# Appendix: Reflectionless condition for symmetric absorptive filters

## 1. Statement and conventions

A linear, time-invariant, passive two-port is described at a real angular frequency $\omega$ by phasors with time factor $e^{j\omega t}$. The voltage at port $k$ is $V_k$, and the current $I_k$ is counted positive when it flows into the port. Both ports are referred to the same real, positive resistance $R_0$. Incident and outgoing waves are

$$
a_k=\frac{V_k+R_0I_k}{2\sqrt{R_0}},\qquad b_k=\frac{V_k-R_0I_k}{2\sqrt{R_0}},\qquad
\begin{pmatrix}b_1\\b_2\end{pmatrix}=\begin{pmatrix}S_{11}&S_{12}\\S_{21}&S_{22}\end{pmatrix}\begin{pmatrix}a_1\\a_2\end{pmatrix}.
$$

The two-port is symmetric, $S_{11}=S_{22}$, and reciprocal, $S_{12}=S_{21}$. Together these equalities say that exchanging the port labels leaves the description unchanged. The two-port is called matched at $\omega$ when $S_{11}=S_{22}=0$, and reflectionless when it is matched at every real frequency.

Two impedances characterise it:

- The even-mode input impedance $Z_e$ is $V_1/I_1$ when $V_2=V_1$ and $I_2=I_1$.
- The odd-mode input impedance $Z_o$ is $V_1/I_1$ when $V_2=-V_1$ and $I_2=-I_1$.

Their normalised forms are $z_e=Z_e/R_0$ and $z_o=Z_o/R_0$. An open circuit has $z=\infty$, a short circuit has $z=0$, and these two values count as reciprocals of each other. In either mode both ports take up the same power, so passivity requires $\operatorname{Re}z_e\ge0$ and $\operatorname{Re}z_o\ge0$ wherever these are finite. Hence neither $z_e$ nor $z_o$ equals $-1$.

**Result.** The two-port is reflectionless if and only if, at every real frequency,

$$
z_e z_o=1 .
$$

Its transmission is then the even-mode reflection coefficient,

$$
S_{21}=\frac{z_e-1}{z_e+1}.
$$

Both derivations below work at one frequency at a time. The statement for every frequency follows by applying them at each one.

## 2. First derivation: superposition of two wave excitations

**Even excitation.** Let equal waves $a_1=a_2=a$ enter the two ports. The scattering equations and the two symmetries give

$$
b_1=b_2=(S_{11}+S_{21})\,a .
$$

Equal incident and equal outgoing waves mean $V_1=V_2$ and $I_1=I_2$, so each port presents the impedance $Z_e$. The definitions of the waves then give

$$
\Gamma_e\equiv\frac{b_1}{a_1}=\frac{V_1-R_0I_1}{V_1+R_0I_1}=\frac{z_e-1}{z_e+1},
\qquad \Gamma_e=S_{11}+S_{21}.
$$

**Odd excitation.** Let $a_1=a$ and $a_2=-a$. Then $b_1=(S_{11}-S_{21})a$ and $b_2=-b_1$. Voltages and currents at the two ports are opposite, each port presents $Z_o$, and

$$
\Gamma_o=\frac{z_o-1}{z_o+1},\qquad \Gamma_o=S_{11}-S_{21}.
$$

**Recombination.** Half the sum and half the difference of the two relations are

$$
S_{11}=\frac{\Gamma_e+\Gamma_o}{2},\qquad S_{21}=\frac{\Gamma_e-\Gamma_o}{2}.
$$

For finite impedances, the numerator of the sum over the common denominator $(z_e+1)(z_o+1)$ is

$$
(z_e-1)(z_o+1)+(z_o-1)(z_e+1)=2(z_ez_o-1),
$$

and the numerator of the difference is

$$
(z_e-1)(z_o+1)-(z_o-1)(z_e+1)=2(z_e-z_o).
$$

Therefore

$$
S_{11}=\frac{z_ez_o-1}{(z_e+1)(z_o+1)},\qquad
S_{21}=\frac{z_e-z_o}{(z_e+1)(z_o+1)}.
$$

The denominators are finite and non-zero. Thus $S_{11}=0$ holds exactly when $z_ez_o=1$, and $S_{22}=S_{11}$ vanishes with it.

**Open and short circuits.** The map $\Gamma(z)=(z-1)/(z+1)$, with $\Gamma(\infty)=1$, has the inverse $z=(1+\Gamma)/(1-\Gamma)$, so different impedances have different reflection coefficients. It also satisfies

$$
\Gamma(1/z)=\frac{1/z-1}{1/z+1}=\frac{1-z}{1+z}=-\Gamma(z),
$$

which includes the pair $\Gamma(0)=-1$, $\Gamma(\infty)=1$. The matching condition $\Gamma_o=-\Gamma_e$ is consequently the same as $z_o=1/z_e$ in every case, including a mode that sees an open or a short circuit.

**Transmission.** Inserting $\Gamma_o=-\Gamma_e$ in the half-difference gives

$$
S_{21}=\frac{\Gamma_e-(-\Gamma_e)}{2}=\Gamma_e=\frac{z_e-1}{z_e+1}.
$$

This completes the first derivation.

## 3. Second derivation: the matched load as an eigenvector of the chain matrix

The matching step terminates port 2 in $R_0$ and asks when port 1 presents $R_0$ as well.

**Chain matrix.** Let $J_2=-I_2$ be the current leaving port 2. At a frequency with non-zero transmission, the quantities at port 1 are determined by those at port 2:

$$
\begin{pmatrix}V_1\\I_1\end{pmatrix}=T\begin{pmatrix}V_2\\J_2\end{pmatrix},\qquad T=\begin{pmatrix}A&B\\C&D\end{pmatrix}.
$$

*Reciprocity fixes the determinant.* For two states of the same network, the second marked by a prime, the reciprocity theorem states

$$
V_1I_1'-V_1'I_1=V_2J_2'-V_2'J_2 .
$$

The left side is the determinant of the two column vectors at port 1, and the right side is that of the column vectors at port 2. The first equals $\det T$ times the second, so $AD-BC=1$.

*Symmetry fixes the diagonal.* With unit determinant, inversion gives $V_2=DV_1-BI_1$ and $J_2=-CV_1+AI_1$. Written for a network fed from port 2, these equations are

$$
\begin{pmatrix}V_2\\I_2\end{pmatrix}=\begin{pmatrix}D&B\\C&A\end{pmatrix}\begin{pmatrix}V_1\\-I_1\end{pmatrix}.
$$

Exchanging the ports therefore exchanges $A$ and $D$. Since the exchange changes nothing, $A=D$ and

$$
A^2-BC=1 .
$$

**Mode impedances from the chain matrix.** Let $Z_e$ and $Z_o$ be finite and non-zero. In the even mode $V_2=V_1$ and $J_2=-I_1$. The second row of the chain relation becomes $I_1=CV_1-AI_1$, and the first becomes $V_1=AV_1-BI_1$:

$$
(1+A)I_1=CV_1,\qquad (A-1)V_1=BI_1 .
$$

In the odd mode $V_2=-V_1$ and $J_2=I_1$. The first row gives

$$
(1+A)V_1=BI_1 .
$$

The factor $1+A$ cannot vanish here. If it did, the odd-mode relation would require $B=0$, because $I_1\ne0$. The second even-mode relation would then read $-2V_1=0$, in conflict with $Z_e\neq0$. Since $1+A\neq0$ and $Z_e$, $Z_o$ are finite and non-zero, $C$ and $B$ are non-zero too, and

$$
Z_e=\frac{1+A}{C},\qquad Z_o=\frac{B}{1+A},\qquad Z_eZ_o=\frac{B}{C}.
$$

**Matching condition.** A load $R_0$ at port 2 imposes $V_2=R_0J_2$. Then

$$
\begin{pmatrix}V_1\\I_1\end{pmatrix}=J_2\,T\begin{pmatrix}R_0\\1\end{pmatrix}
=J_2\begin{pmatrix}AR_0+B\\CR_0+A\end{pmatrix}.
$$

Port 1 reflects nothing when $V_1=R_0I_1$, that is, when $T$ maps the vector $(R_0,1)^{\mathsf T}$ onto a multiple of itself. This eigenvector condition reads

$$
AR_0+B=R_0(CR_0+A)\quad\Longleftrightarrow\quad B=CR_0^2
\quad\Longleftrightarrow\quad \frac{B}{C}=R_0^2 .
$$

With the product found above, it is $Z_eZ_o=R_0^2$, or $z_ez_o=1$. Every step is an equivalence. Because $A=D$, the same condition matches port 2 when port 1 is terminated in $R_0$.

**Transmission as an inverse eigenvalue.** Let the condition hold, and set $\beta=B/R_0=CR_0$. The eigenvalue is

$$
\lambda=A+\beta,\qquad\text{with}\qquad A^2-\beta^2=1 .
$$

The terminated port has $a_2=0$ and $b_2=V_2/\sqrt{R_0}$. The matched input has $b_1=0$ and $a_1=V_1/\sqrt{R_0}$. Hence

$$
S_{21}=\frac{b_2}{a_1}=\frac{V_2}{V_1}=\frac1\lambda=\frac{1}{A+\beta}.
$$

The even-mode impedance is $z_e=(1+A)/\beta$, so that

$$
\frac{z_e-1}{z_e+1}=\frac{1+A-\beta}{1+A+\beta}.
$$

Multiplying the numerator on the right by $A+\beta$ gives

$$
(A+\beta)(1+A-\beta)=A+\beta+A^2-\beta^2=1+A+\beta ,
$$

which is the denominator. The fraction is therefore $1/(A+\beta)$, and

$$
S_{21}=\frac{z_e-1}{z_e+1}.
$$

This completes the second derivation.

## 4. Consequences

**Selectivity requires absorption.** In a reflectionless two-port the fraction of the incident power that does not reach the load is dissipated inside. It equals

$$
1-|S_{21}|^2=\frac{|z_e+1|^2-|z_e-1|^2}{|z_e+1|^2}=\frac{4\operatorname{Re}z_e}{|z_e+1|^2}
$$

for finite $z_e$. If $\operatorname{Re}z_e=0$ at all frequencies, then $|S_{21}|=1$ at all frequencies and the network is an all-pass. A stopband in a reflectionless filter thus needs a resistive part in $z_e$. Complete absorption, $S_{21}=0$, occurs where $z_e=z_o=1$.

**Cascades stay matched.** The vector $(R_0,1)^{\mathsf T}$ is an eigenvector of every matched section with a chain matrix, whatever its $z_e$. It is then an eigenvector of the product of such matrices, and the eigenvalues multiply. A cascade of reflectionless sections with the same $R_0$ is reflectionless, and its transmission is the product of the individual transmissions.

## 5. A balanced band-pass section at 28 GHz

The following model represents an on-chip differential filter section for a SiGe circuit. The centre frequency is $f_0=$ 28 GHz, the specified half-power bandwidth relative to the mid-band power is $\Delta f=$ 10 GHz, and the differential reference resistance is $R_0=$ 50 Ω. Conductor and substrate losses of each resonator are combined in an assumed unloaded quality factor $Q_u=$ 20. The numbers below are those of this model.

**Choice of the mode impedances.** With the frequency variable $x=f/f_0-f_0/f$, define

$$
y=g+jbx,\qquad g=\frac{b}{Q_u},
$$

where $b$ and $g$ are positive constants. Choose

$$
z_e=1+\frac1y,\qquad z_o=\frac{1}{1+1/y}.
$$

The product is one at every frequency. The even-mode network is a resistor $R_0$ in series with a parallel resonator of admittance $y/R_0$. The odd-mode network is a resistor $R_0$ in parallel with a series resonator of impedance $R_0y$. Comparing $y$ with the element laws gives, for the parallel resonator,

$$
C_p=\frac{b}{\omega_0R_0},\qquad L_p=\frac{R_0}{\omega_0b},\qquad G_p=\frac{g}{R_0},
$$

and for the series resonator

$$
L_s=\frac{bR_0}{\omega_0},\qquad C_s=\frac{1}{\omega_0bR_0},\qquad R_s=gR_0,
$$

with $\omega_0=2\pi f_0$. The loss elements $G_p$ and $R_s$ are taken as independent of frequency.

**Realisation as a lattice.** Port 1 has terminals $1,1'$ and port 2 has terminals $2,2'$. Two equal series arms join $1$ to $2$ and $1'$ to $2'$. Two equal cross arms join $1$ to $2'$ and $1'$ to $2$. Both ports are floating and driven differentially.

In the even mode, symmetry puts $1$ and $2$ at one potential, and $1'$ and $2'$ at another. The series arms carry no current, each cross arm has the full port voltage across it, and $Z_e$ is the cross-arm impedance. In the odd mode, terminals $1$ and $2'$ share a potential, as do $1'$ and $2$. The cross arms carry no current, and $Z_o$ is the series-arm impedance. The even-mode network is therefore placed in both cross arms, and the odd-mode network in both series arms.

**Response.** The transmission formula yields

$$
S_{21}=\frac{1/y}{2+1/y}=\frac{1}{1+2y}=\frac{1}{1+2g+2jbx}.
$$

The mid-band value is $1/(1+2g)$. The power falls to half of its mid-band value at $x=\pm\delta$, where $\delta=(1+2g)/(2b)$. The positive solutions of $f/f_0-f_0/f=\pm\delta$ are $f/f_0=\sqrt{1+\delta^2/4}\pm\delta/2$, and their difference is $\delta$. Hence

$$
\frac{\Delta f}{f_0}=\frac{1}{2b}+\frac{1}{Q_u},\qquad
b=\frac{1}{2\left(\Delta f/f_0-1/Q_u\right)},\qquad
S_{21}(f_0)=1-\frac{f_0}{Q_u\,\Delta f}.
$$

A positive $b$ requires $Q_u\Delta f>f_0$. The specified values satisfy this and give $b=$ 1.63 and $g=$ 0.0814. The elements are:

| Element | Parallel resonator, cross arm | Series resonator, series arm |
|---|---|---|
| Inductance | 0.175 nH | 0.463 nH |
| Capacitance | 185 fF | 69.8 fF |
| Loss resistance | 614 Ω, in parallel | 4.07 Ω, in series |

Each arm also contains its resistor $R_0$. The attenuation $-20\log_{10}|S_{21}|$ and the absorbed power fraction follow from the response. The last column refers to two identical sections in cascade, for which the attenuation in decibels doubles.

| Frequency (GHz) | Attenuation (dB) | Absorbed power (%) | Two sections (dB) |
|---|---|---|---|
| 14 | 14.0 | 96.0 | 28.0 |
| 21 | 6.95 | 79.8 | 13.9 |
| 28 | 1.31 | 26.0 | 2.62 |
| 42 | 9.40 | 88.5 | 18.8 |

Finite resonator loss attenuates the passband but leaves the match intact, because the same $y$ appears in both arms.

How much stopband attenuation does a second section add, and what does it cost at mid-band? The plot shows the attenuation of one section and of two identical sections in cascade against frequency, with $f_0=$ 28 GHz, $\Delta f=$ 10 GHz and $Q_u=$ 20 held fixed. The second section raises the attenuation at 14 GHz from 14.0 dB to 28.0 dB, while the minimum at $f_0$ rises from 1.31 dB to 2.62 dB.

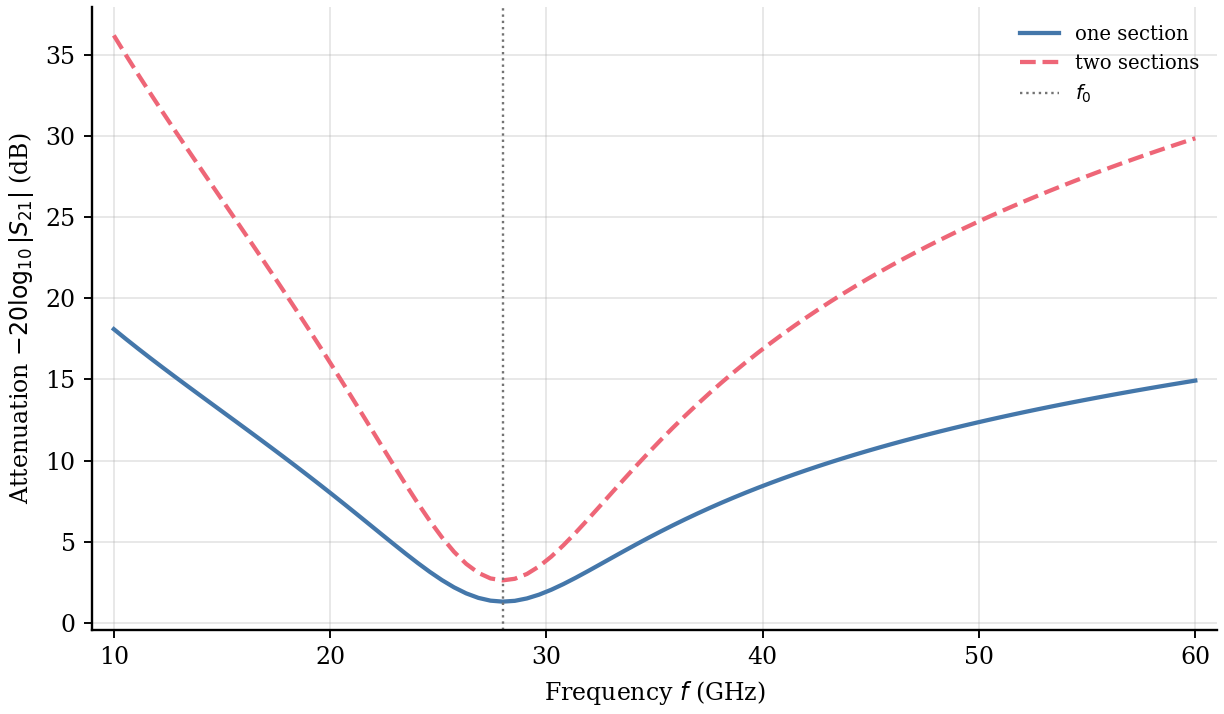

**Unequal quality factors.** Let the series resonator have a different unloaded quality factor $Q_s$, and write $r=b/Q_s$. At $f_0$ the mode impedances are $z_e=1+1/g$ and $z_o=r/(1+r)$, with reflection coefficients

$$
\Gamma_e=\frac{1}{1+2g},\qquad \Gamma_o=-\frac{1}{1+2r}.
$$

Half their sum is the mid-band reflection,

$$
S_{11}(f_0)=\frac{r-g}{(1+2g)(1+2r)} .
$$

For an assumed $Q_s=$ 15, the return loss $-20\log_{10}|S_{11}|$ at $f_0$ is 34.3 dB. The reflection vanishes when $r=g$, which is the condition $z_ez_o=1$ at this frequency.

## 6. What each route assumes

**Common premises.** Both routes assume a linear, time-invariant, passive two-port with $S_{11}=S_{22}$ and $S_{12}=S_{21}$, and one real, positive reference resistance at both ports. Passivity enters through $\operatorname{Re}z\ge0$, which excludes the value $z=-1$.

**First route.** The superposition argument needs the scattering matrix at the frequency considered. It admits zero transmission, and it admits modes that see an open or a short circuit. It therefore proves the result at each frequency without exception under the common premises.

**Second route.** The eigenvector argument needs a chain matrix, hence $S_{21}\neq0$, and it takes $Z_e$ and $Z_o$ as finite and non-zero. It uses reciprocity through $\det T=1$ and symmetry through $A=D$.

For a lumped network, its result extends to isolated frequencies at which these extra conditions fail. There $\Gamma_e$ and $\Gamma_o$ are rational functions of $\omega$ whose moduli do not exceed one on the real axis, so they have no real poles and are continuous. The equalities $\Gamma_o=-\Gamma_e$ and $S_{21}=\Gamma_e$, valid on both sides of an isolated frequency, then hold at that frequency too. A network whose transmission vanishes identically has no chain matrix at any frequency and is covered by the first route.

The section of the preceding part meets the extra conditions at every finite, non-zero frequency: $y$ is finite there, so $S_{21}=1/(1+2y)$ is non-zero, and $\operatorname{Re}y=g>0$ makes both mode impedances finite and non-zero. Both derivations apply to it directly.